\section*{CD bias from a wrongly fixed resist index}

\subsection*{General statement}

I fit a smooth signal vector $s(p,q)$ to data $y$ by minimising $\chi^2=(y-s)^TW(y-s)$ over the parameters $p$, with the constant $q$ held fixed. I take $W$ symmetric, positive definite and independent of $p$ and $q$. The derivatives $J=\partial s/\partial p$ and $K=\partial s/\partial q$ are evaluated at the true point $(p_0,q_0)$, and $J$ has full column rank.

For noise-free data $y=s(p_0,q_0)$ I fix $q=q_0+\delta q$ and linearise the normal equation $(\partial s/\partial p)^TW(y-s)=0$. Second derivatives of $s$ multiply the residual, which vanishes at the true point, so the first-order terms give $J^TW(J\,\delta p+K\,\delta q)=0$. Since $J^TWJ$ is positive definite, the implicit function theorem yields a local minimum displaced by
\begin{equation}
\delta p=-(J^TWJ)^{-1}J^TWK\,\delta q+O(\delta q^2).
\label{eq:general}
\end{equation}

\subsection*{A two-channel grating}

With one parameter and one reading the weight cancels and the residual is zero, so I take two readings. My model is a grating of rectangular, lossless resist lines in vacuum, with width $w$ (the critical dimension, CD), pitch $\Lambda$ and refractive index $n>1$. I work in the quasi-static limit, with the pitch small against both wavelength and line height.

For a field along the lines, $E$ is continuous across the walls and the permittivity is averaged. For a field normal to the walls, $D$ is continuous and the inverse permittivity is averaged. With $f=w/\Lambda$, the relative permittivities are $\epsilon_\parallel=1-f+fn^2$ and $1/\epsilon_\perp=1-f+f/n^2$. I define the two signals as
\begin{equation}
s=\begin{pmatrix}\epsilon_\parallel-1\\ 1-1/\epsilon_\perp\end{pmatrix}=\frac{w}{\Lambda}\,a(n),
\qquad
a(n)=(n^2-1)\begin{pmatrix}1\\ n^{-2}\end{pmatrix}.
\label{eq:signal}
\end{equation}
Their readings carry independent, zero-mean Gaussian errors with standard deviations $\sigma_1$ and $\sigma_2$. I choose $W=\mathrm{diag}(\sigma_1^{-2},\sigma_2^{-2})$ and write $\rho=\sigma_1^2/\sigma_2^2$.

\subsection*{Closed-form fit}

The true values are $w_0$ and $n$, but I fit with the index fixed at $m=n+\delta n>1$. As $\chi^2$ is quadratic in $w$, its unconstrained minimum lies at
\begin{equation}
\hat w=\Lambda\,\frac{a(m)^TWy}{a(m)^TWa(m)}.
\label{eq:fit}
\end{equation}
This is linear in $y$, so its mean follows by inserting $y=(w_0/\Lambda)\,a(n)$:
\begin{equation}
\langle\hat w\rangle=w_0\,\frac{n^2-1}{m^2-1}\,\frac{m^2\,(m^2n^2+\rho)}{n^2\,(m^4+\rho)}.
\label{eq:mean}
\end{equation}
The bias is $b=\langle\hat w\rangle-w_0$. Logarithmic differentiation with respect to $m$ at $m=n$ gives its slope $S$:
\begin{equation}
S=w_0\left[-\frac{2n}{n^2-1}+\frac{2}{n}-\frac{2n^3}{n^4+\rho}\right]
=-\frac{2w_0\,(n^6+\rho)}{n\,(n^2-1)(n^4+\rho)}.
\label{eq:slope}
\end{equation}

\subsection*{Comparison with the general statement}

With $p=w$ and $q=n$, Eq.~\eqref{eq:signal} gives $J=a(n)/\Lambda$ and $K=(2w_0/\Lambda)\,(n,\;n^{-3})^T$. Hence
\begin{equation}
J^TWJ=\frac{(n^2-1)^2(n^4+\rho)}{\Lambda^2\sigma_1^2\,n^4},
\qquad
J^TWK=\frac{2w_0\,(n^2-1)(n^6+\rho)}{\Lambda^2\sigma_1^2\,n^5}.
\end{equation}
The quotient $-J^TWK/J^TWJ$ equals Eq.~\eqref{eq:slope}, so Eq.~\eqref{eq:general} is the tangent of the closed-form bias at $\delta n=0$.

To see what the weights do, I rewrite the slope as
\begin{equation}
S=\frac{n^4S_1+\rho S_2}{n^4+\rho},
\qquad
S_1=-\frac{2nw_0}{n^2-1},
\qquad
S_2=\frac{S_1}{n^2},
\end{equation}
where $S_i=-K_i/J_i$ is the slope for channel $i$ fitted alone. Both are negative: a higher index raises both signals, and the fit compensates by narrowing the line. Since $S$ lies between them, no choice of $\rho$ removes the first-order bias.

\subsection*{Numbers}

I assume a model resist with $n=1.6$, a width $w_0=40$ nm, a pitch $\Lambda=100$ nm, and noise levels $\sigma_1=0.004$ and $\sigma_2=0.004$. The slopes per unit index are then $S_1=-82.1$ nm, $S_2=-32.1$ nm and $S=-75.4$ nm. The table compares Eq.~\eqref{eq:general} with the bias from Eq.~\eqref{eq:mean}.

\begin{center}
\begin{tabular}{rrrr}
\hline
$\delta n$ & $S\,\delta n$ (nm) & $b$ (nm) & $(b-S\,\delta n)/\delta n^2$ (nm)\\
\hline
$-0.05$ & $3.772$ & $4.088$ & $126.5$\\
$-0.01$ & $0.754$ & $0.766$ & $118.6$\\
$0.01$ & $-0.754$ & $-0.743$ & $115.0$\\
$0.05$ & $-3.772$ & $-3.500$ & $108.5$\\
\hline
\end{tabular}
\end{center}

As $\delta n\to0$, the last column tends to half the second derivative of Eq.~\eqref{eq:mean} at $m=n$, which is $116.8$ nm. At $\delta n=0.01$ the first-order formula overstates the magnitude of the bias by 1.5\,\%.

\subsection*{Bias against noise and residual}

Propagating the reading errors through Eq.~\eqref{eq:fit} gives the standard deviation of the fitted CD:
\begin{equation}
\sigma_w=\frac{\Lambda\sigma_1m^2}{(m^2-1)\sqrt{m^4+\rho}}.
\end{equation}
At $\delta n=0.01$ it is $0.234$ nm, so the model's bias amounts to 3.2 standard deviations. Averaging repeated readings scales $\sigma_1$ and $\sigma_2$ together, which reduces $\sigma_w$ and leaves $\rho$ and $b$ unchanged.

The weighted residual is the projection of $W^{1/2}y$ on the single direction orthogonal to $W^{1/2}a(m)$. Therefore $\chi^2_{\min}=(\chi_0+z)^2$, with $z$ a standard normal variable and
\begin{equation}
\chi_0=\frac{w_0}{\Lambda\sigma_2}\,\frac{(n^2-1)(m^2-n^2)}{n^2\sqrt{m^4+\rho}}.
\end{equation}
If I reject fits with $\chi^2_{\min}>4$, the rejection probability is
\begin{equation}
P=\frac12\,\mathrm{erfc}\frac{2-\chi_0}{\sqrt2}+\frac12\,\mathrm{erfc}\frac{2+\chi_0}{\sqrt2}.
\end{equation}
At $\delta n=0.01$ I find $\chi_0=0.704$ and $P=10.1\,\%$, against $4.55\,\%$ for the correct index. In this model most fits therefore pass the residual test while their mean CD is too small by more than three standard deviations.

The plot below shows the bias $|b|/\sigma_w$ and the mean residual $|\chi_0|$ against $\delta n$, for $n=1.6$, $w_0=40$ nm, $\Lambda=100$ nm and $\sigma_1=\sigma_2=0.004$. Both vanish at the correct index and grow almost linearly on either side, but over this range the bias grows more than four times as fast. By the time $|\chi_0|$ reaches the threshold of 2, where about half of the fits are rejected, the mean CD is already off by more than eight standard deviations.

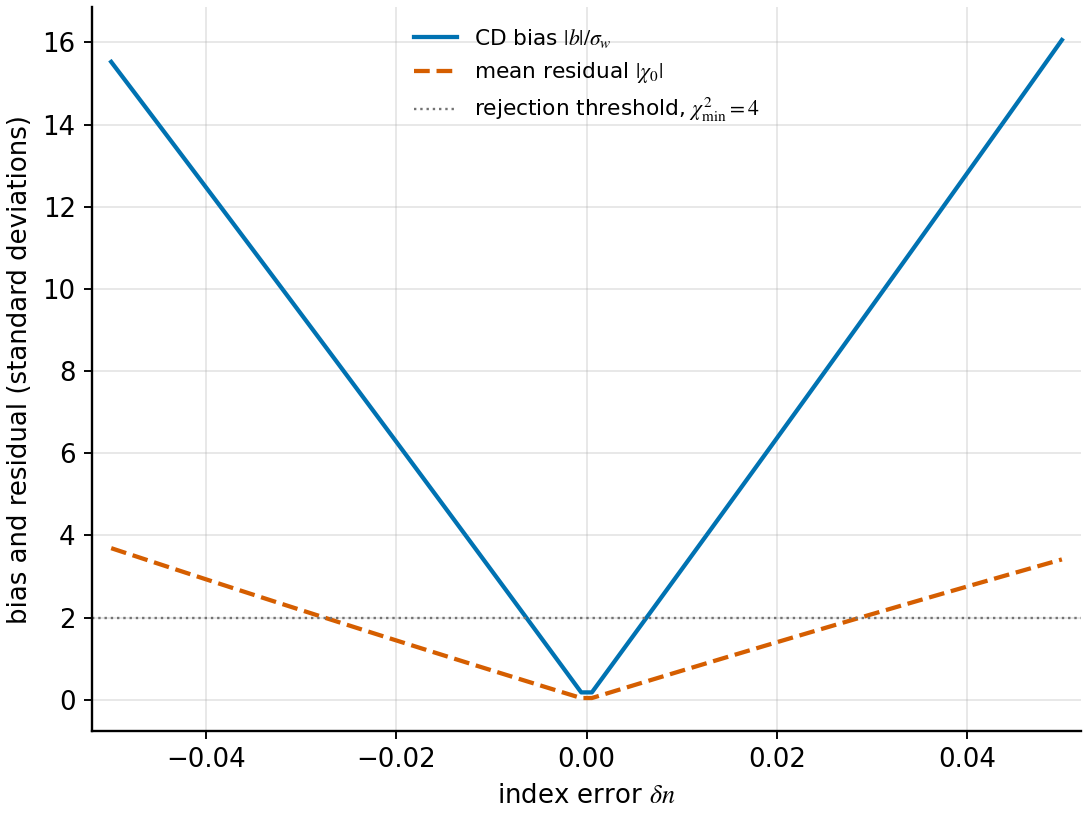

